To measure the longitudinal polarization of a 2 GeV electron beam by Møller scattering, we place one counter above and one below the beam line, each at an offset of 15 cm, and record coincidences. The remaining choice is their distances from the target. Figure 1 shows three scattering events, calculated for free target electrons at rest and field-free flight; the two tracks of an event share a colour and line style.

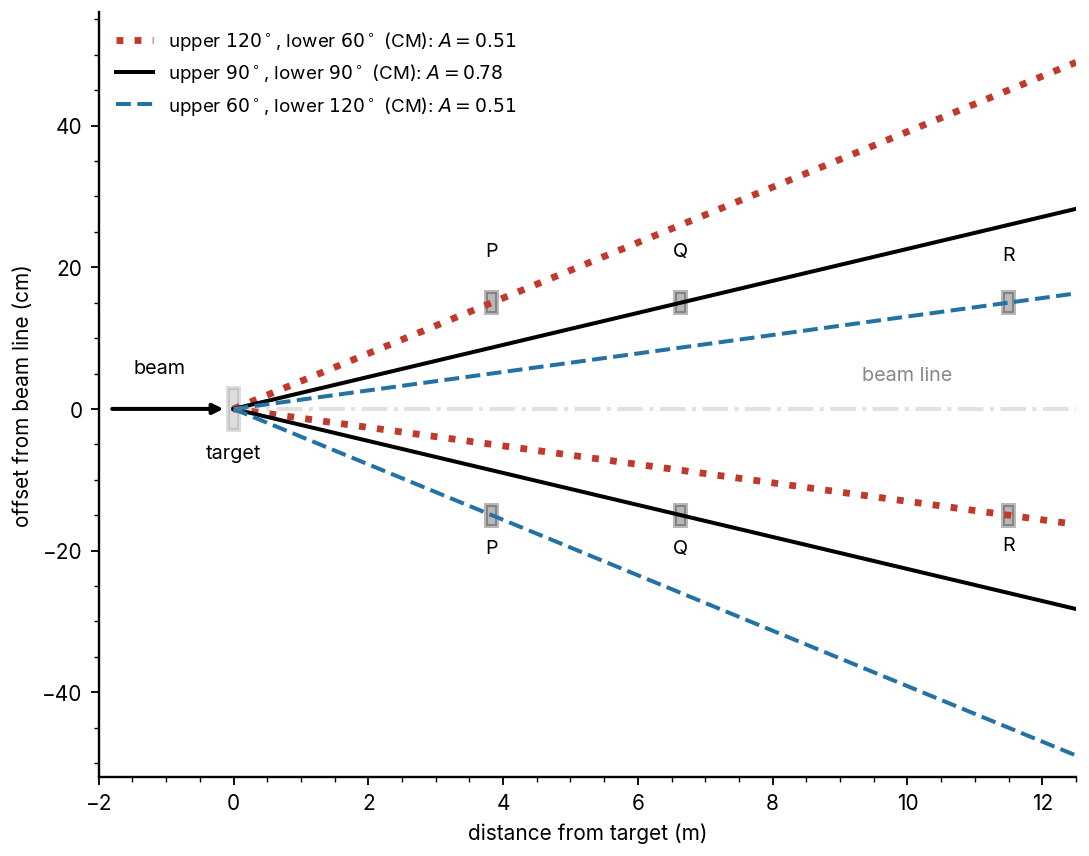

**Figure 1.** Møller electron pairs from a 2 GeV beam, with candidate counter positions P, Q and R above and below the beam line. The vertical scale is in centimetres, the horizontal scale in metres. Angles in the legend are centre-of-momentum (CM) scattering angles. The analysing power $A=(\sigma_{\rm eq}-\sigma_{\rm op})/(\sigma_{\rm eq}+\sigma_{\rm op})$ compares equal and opposite initial helicities in lowest-order quantum electrodynamics.

Following each upper track to its partner fixes the usable combinations. Two counters at P are both struck, but by electrons from different events, so they give no true coincidences from the pairs drawn. An upper counter at P needs its partner at R. Only one of the three stations works with both counters at the same distance, and its pair also has the largest $A$.

The unequal arrangement does count faster. For small, identical counters at fixed offset, the accepted CM solid angle varies as $\sin^2\theta$, where $\theta$ is the CM angle. Multiplied by the high-energy cross section, this gives a coincidence rate

$$R\propto\frac{(3+\cos^2\theta)^2}{\sin^2\theta},$$

which is 1.6 times higher for the 60°/120° pair than for the 90° pair. However, when the measured asymmetry is small, the running time for a given statistical precision scales as $1/(RA^2)$. With the legend values, the unequal pair therefore needs

$$\frac{1}{1.6}\left(\frac{0.78}{0.51}\right)^2\approx1.5$$

times as long. For a single pair of counters limited by counting statistics, we choose the station where the solid tracks reach 15 cm; its distance can be read from the horizontal axis.

The choice carries over to other layouts. Because the tracks are straight, reducing both offsets to 10 cm shortens the required distance by one third. At fixed offset, the distance for the 90° pair grows as the square root of the beam energy, so an 8 GeV beam would need twice the distance read from the figure.